## Inferring orbital and Jastrow parameters of a Li trial function from sampled averages

### The problem

A variational Monte Carlo calculation for a model Li atom in the configuration $1s^2\,2s$, with $N_\uparrow=2$ and $N_\downarrow=1$, uses the space-spin trial function

$$
\Psi(x_1,x_2,x_3)=e^{J}\det\big[\chi_k(x_i)\big],\qquad x_i=(\mathbf r_i,\sigma_i),
$$

with spin-orbitals $\chi_k$ equal to $\phi_{1s}\!\uparrow$, $\phi_{2s}\!\uparrow$ and $\phi_{1s}\!\downarrow$. The nucleus is at the origin. The model takes

$$
\phi_{1s}=e^{-ar^2/2},\qquad \phi_{2s}=(r^2-c)\,e^{-ar^2/2},\qquad
J=\frac{\gamma}{2}\sum_{i<j}r_{ij}^2 ,
$$

with real $a$, $c$ and $\gamma$. A positive $\gamma$ gives more weight to separated electrons. Constant normalisation factors are omitted, since they cancel in expectation values.

From 10000 independent configurations $(\mathbf r_1\sigma_1,\mathbf r_2\sigma_2,\mathbf r_3\sigma_3)$, drawn with probability density proportional to $|\Psi|^2$, the averages of two operators are reported. The values are made for this exercise and rounded to three decimals:

| Quantity | Sample average / Å$^2$ |
|---|---|
| $\hat A=\sum_i r_i^2$ | 4.671 |
| $\hat B=\sum_{i<j} r_{ij}^2$ | 10.548 |

Find $a$ and $\gamma$ with their standard errors, and decide whether $c$ can be found as well.

### Removing the spin coordinates

Let $\hat O$ be spin-independent and symmetric under exchange of particles. The sum over spins in $\langle\Psi|\hat O|\Psi\rangle$ contains the strings with two up spins and one down spin, because $\Psi$ is an eigenfunction of $S_z$. There are $3!/(2!\,1!)=3$ of them. Take $s_0=(\uparrow,\uparrow,\downarrow)$ as reference. For any other allowed string $s$, choose a permutation $P$ with $s_{P(i)}=s_{0,i}$. The factor $e^J$ is symmetric and the determinant antisymmetric, so

$$
\Psi(\mathbf r_1,\mathbf r_2,\mathbf r_3;s)=\operatorname{sgn}(P)\,
\Psi(\mathbf r_{P(1)},\mathbf r_{P(2)},\mathbf r_{P(3)};s_0).
$$

The sign appears twice in the matrix element and cancels. Relabelling the integration variables has unit Jacobian and leaves $\hat O$ unchanged. Each string therefore contributes the same amount to $\langle\Psi|\hat O|\Psi\rangle$, and, with $\hat O=1$, the same amount to $\langle\Psi|\Psi\rangle$. The factor 3 cancels in the ratio:

$$
\frac{\langle\Psi|\hat O|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=\frac{\int \Psi_s^*\,\hat O\,\Psi_s\,d^9r}{\int|\Psi_s|^2\,d^9r},
\qquad \Psi_s(\mathbf r_1,\mathbf r_2,\mathbf r_3)=\Psi(\mathbf r_1,\mathbf r_2,\mathbf r_3;s_0).
$$

For the string $s_0$ the determinant is block diagonal, because an up spin-orbital vanishes for a down electron and conversely. Hence

$$
\Psi_s=e^{J}D_\uparrow(\mathbf r_1,\mathbf r_2)\,D_\downarrow(\mathbf r_3),
$$

$$
D_\uparrow=\phi_{1s}(\mathbf r_1)\phi_{2s}(\mathbf r_2)-\phi_{1s}(\mathbf r_2)\phi_{2s}(\mathbf r_1),\qquad D_\downarrow=\phi_{1s}(\mathbf r_3).
$$

Both $\hat A$ and $\hat B$ meet the conditions on $\hat O$. So do $\hat A^2$, $\hat B^2$ and $\hat A\hat B$, which will give the statistical errors.

The symmetry condition matters. At $\gamma=0$ the single operator $r_3^2$ has the average $3/(2a)$ in $\Psi_s$, where electron 3 is the down electron. In $\Psi$ all labels are equivalent, and the average is $\langle\hat A\rangle/3$, which the formulas below give as $13/(6a)$.

### The two averages as functions of the parameters

Inserting the orbitals gives

$$
D_\uparrow=(r_2^2-r_1^2)\,e^{-a(r_1^2+r_2^2)/2}.
$$

The constant $c$ has dropped out, since it adds a multiple of the $1s$ column to the $2s$ column. The sampled density is

$$
|\Psi_s|^2=(r_1^2-r_2^2)^2\,e^{-a\hat A+\gamma\hat B}.
$$

Introduce the orthogonal combinations

$$
\boldsymbol\xi_0=\frac{\mathbf r_1+\mathbf r_2+\mathbf r_3}{\sqrt3},\quad
\boldsymbol\xi_1=\frac{\mathbf r_1-\mathbf r_2}{\sqrt2},\quad
\boldsymbol\xi_2=\frac{\mathbf r_1+\mathbf r_2-2\mathbf r_3}{\sqrt6}.
$$

Then $\hat A=\xi_0^2+\xi_1^2+\xi_2^2$. From $\hat B=3\hat A-|\mathbf r_1+\mathbf r_2+\mathbf r_3|^2$ follows $\hat B=3(\xi_1^2+\xi_2^2)$. With $b=a-3\gamma$ the exponential becomes $e^{-a\xi_0^2-b(\xi_1^2+\xi_2^2)}$, which is normalisable for $a>0$ and $b>0$. The prefactor contains

$$
r_1^2-r_2^2=\sqrt2\,\boldsymbol\xi_1\cdot\mathbf v,\qquad
\mathbf v=\frac{2}{\sqrt3}\,\boldsymbol\xi_0+\sqrt{\frac23}\,\boldsymbol\xi_2 .
$$

Under the Gaussian weight alone, each Cartesian component of $\boldsymbol\xi_0$ has variance $1/(2a)$, and each component of $\boldsymbol\xi_1$ and $\boldsymbol\xi_2$ has variance $1/(2b)$. The three vectors are independent. Denoting this Gaussian average by a subscript G,

$$
\langle(r_1^2-r_2^2)^2\rangle_G=2\cdot\frac{1}{2b}\,\langle v^2\rangle_G
=\frac1b\left(\frac2a+\frac1b\right)=\frac{a+2b}{ab^2}.
$$

Multiplication by the Gaussian integral $(\pi/a)^{3/2}(\pi/b)^3$ gives the norm

$$
Z=\int|\Psi_s|^2\,d^9r=\pi^{9/2}\,a^{-5/2}\,b^{-5}\,(a+2b).
$$

Since $a$ and $\gamma$ multiply $-\hat A$ and $\hat B$ in the exponent, derivatives of $\ln Z$ generate the averages. With $s=a+2b=3a-6\gamma$,

$$
\langle\hat A\rangle=-\frac{\partial\ln Z}{\partial a}=\frac{5}{2a}+\frac5b-\frac3s,\qquad
\langle\hat B\rangle=\frac{\partial\ln Z}{\partial\gamma}=\frac{15}{b}-\frac6s .
$$

### Inversion

Separate the contributions of the two kinds of coordinate:

$$
U=\langle\hat A\rangle-\tfrac13\langle\hat B\rangle=\frac{5}{2a}-\frac1s,\qquad
V=\tfrac13\langle\hat B\rangle=\frac5b-\frac2s .
$$

Set $t=b/a$ and $\rho=V/U$. The scale $a$ cancels from the ratio:

$$
\rho=\frac{10+16t}{t(3+10t)}
\quad\Longrightarrow\quad
10\rho\,t^2+(3\rho-16)\,t-10=0 .
$$

For $\rho>0$ the product of the two roots is negative, so there is one positive root. The parameters follow as

$$
t=\frac{16-3\rho+\sqrt{(16-3\rho)^2+400\rho}}{20\rho},\quad
a=\frac{3+10t}{2(1+2t)\,U},\quad
\gamma=\frac{a(1-t)}{3}.
$$

Thus every pair of data with $0<\langle\hat B\rangle<3\langle\hat A\rangle$ determines one pair $(a,\gamma)$.

The sign of $\gamma$ can be read from the data directly. The numerator of $d\rho/dt$ is $-(30+200t+160t^2)$, so $\rho$ falls as $t$ rises, and $t=1$ corresponds to $\rho=2$. Because $\langle\hat B\rangle/\langle\hat A\rangle=3\rho/(1+\rho)$ increases with $\rho$, $\gamma$ is positive when this ratio exceeds 2. Here the ratio is 2.258.

The sampled ratio lies above the value 2 at which $\gamma$ vanishes, as the plot of $\gamma/a=(1-t)/3$ against $\langle\hat B\rangle/\langle\hat A\rangle$ shows. The curve depends on no other parameter and rises through zero at 2; at the sampled ratio it gives $\gamma/a=$ 0.101.

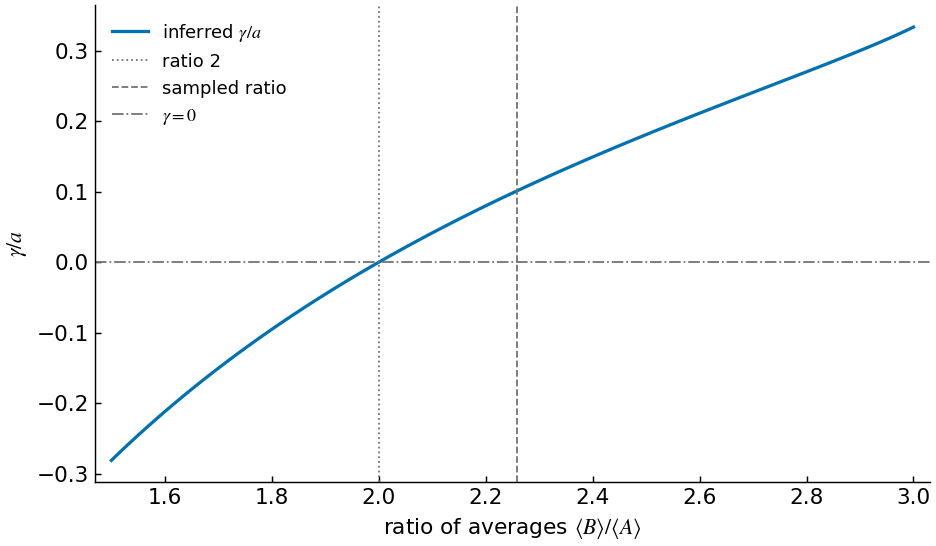

The data give $U=$ 1.155 Å$^2$, $V=$ 3.516 Å$^2$, $\rho=$ 3.044 and $t=$ 0.6969. Hence

- $a=$ 1.803 Å$^{-2}$,
- $b=$ 1.256 Å$^{-2}$,
- $\gamma=$ 0.182 Å$^{-2}$.

### How errors in the data carry through

Let $K$ be the covariance matrix of $\hat A$ and $\hat B$ in a single configuration. Second derivatives of $\ln Z$ give its elements:

$$
K_{AA}=\frac{\partial^2\ln Z}{\partial a^2}=\frac{5}{2a^2}+\frac{5}{b^2}-\frac{9}{s^2},
$$

$$
K_{AB}=-\frac{\partial^2\ln Z}{\partial a\,\partial\gamma}=\frac{15}{b^2}-\frac{18}{s^2},\qquad
K_{BB}=\frac{\partial^2\ln Z}{\partial\gamma^2}=\frac{45}{b^2}-\frac{36}{s^2}.
$$

The same derivatives describe the response of the averages to the parameters:

$$
\begin{pmatrix}\delta\langle\hat A\rangle\\ \delta\langle\hat B\rangle\end{pmatrix}
=K\begin{pmatrix}-\delta a\\ \delta\gamma\end{pmatrix}.
$$

Solving to first order, with $\Delta=K_{AA}K_{BB}-K_{AB}^2$,

$$
\delta a=\frac{-K_{BB}\,\delta\langle\hat A\rangle+K_{AB}\,\delta\langle\hat B\rangle}{\Delta},\qquad
\delta\gamma=\frac{-K_{AB}\,\delta\langle\hat A\rangle+K_{AA}\,\delta\langle\hat B\rangle}{\Delta}.
$$

Since $s>2b$, $K_{AB}$ is positive. An error that raises both averages therefore enters $\gamma$ with opposite signs and partly cancels.

For $n$ independent configurations the covariance matrix of the two sample averages is $K/n$. Propagation through $K^{-1}$ gives $K^{-1}(K/n)K^{-1}=K^{-1}/n$ for the pair $(-a,\gamma)$, so that

$$
\sigma_a=\sqrt{\frac{K_{BB}}{n\Delta}},\qquad
\sigma_\gamma=\sqrt{\frac{K_{AA}}{n\Delta}},\qquad
\operatorname{cov}(a,\gamma)=\frac{K_{AB}}{n\Delta}.
$$

Evaluating $K$ at the inferred parameters gives

| Quantity | Value | Standard error | Unit |
|---|---|---|---|
| $\langle\hat A\rangle$ | 4.671 | 0.019 | Å$^2$ |
| $\langle\hat B\rangle$ | 10.548 | 0.052 | Å$^2$ |
| $a$ | 1.803 | 0.012 | Å$^{-2}$ |
| $\gamma$ | 0.182 | 0.0043 | Å$^{-2}$ |

The inferred $\gamma$ is 43 standard errors from zero.

The correlation coefficient of the two averages is $r=K_{AB}/\sqrt{K_{AA}K_{BB}}=$ 0.891. If the averages were treated as independent, the variance assigned to $\gamma$ would be $(K_{AB}^2K_{AA}+K_{AA}^2K_{BB})/(n\Delta^2)$. Its ratio to the correct variance is

$$
\frac{K_{AA}K_{BB}+K_{AB}^2}{\Delta}=\frac{1+r^2}{1-r^2},
$$

which equals 8.7 here. The covariance of the data must therefore be kept together with their two standard errors.

Rounding adds an error of at most $\varepsilon=$ 0.0005 Å$^2$ to each average. The largest resulting shift of $\gamma$ is, to first order, $(K_{AA}+K_{AB})\,\varepsilon/\Delta=$ 3.2 × 10⁻⁴ Å$^{-2}$, which is smaller than $\sigma_\gamma$.

### What the data leave open

The constant $c$ cancels from $D_\uparrow$ and does not occur in $D_\downarrow$. It is therefore absent from $\Psi_s$, and by antisymmetry from $\Psi$ for every spin string. No expectation value of this trial function determines $c$, however many configurations are sampled. The radius $\sqrt c$ at which $\phi_{2s}$ vanishes for $c>0$ is a property of the chosen orbital representation, while $a$ and $\gamma$ are properties of the many-electron function and follow from the two averages.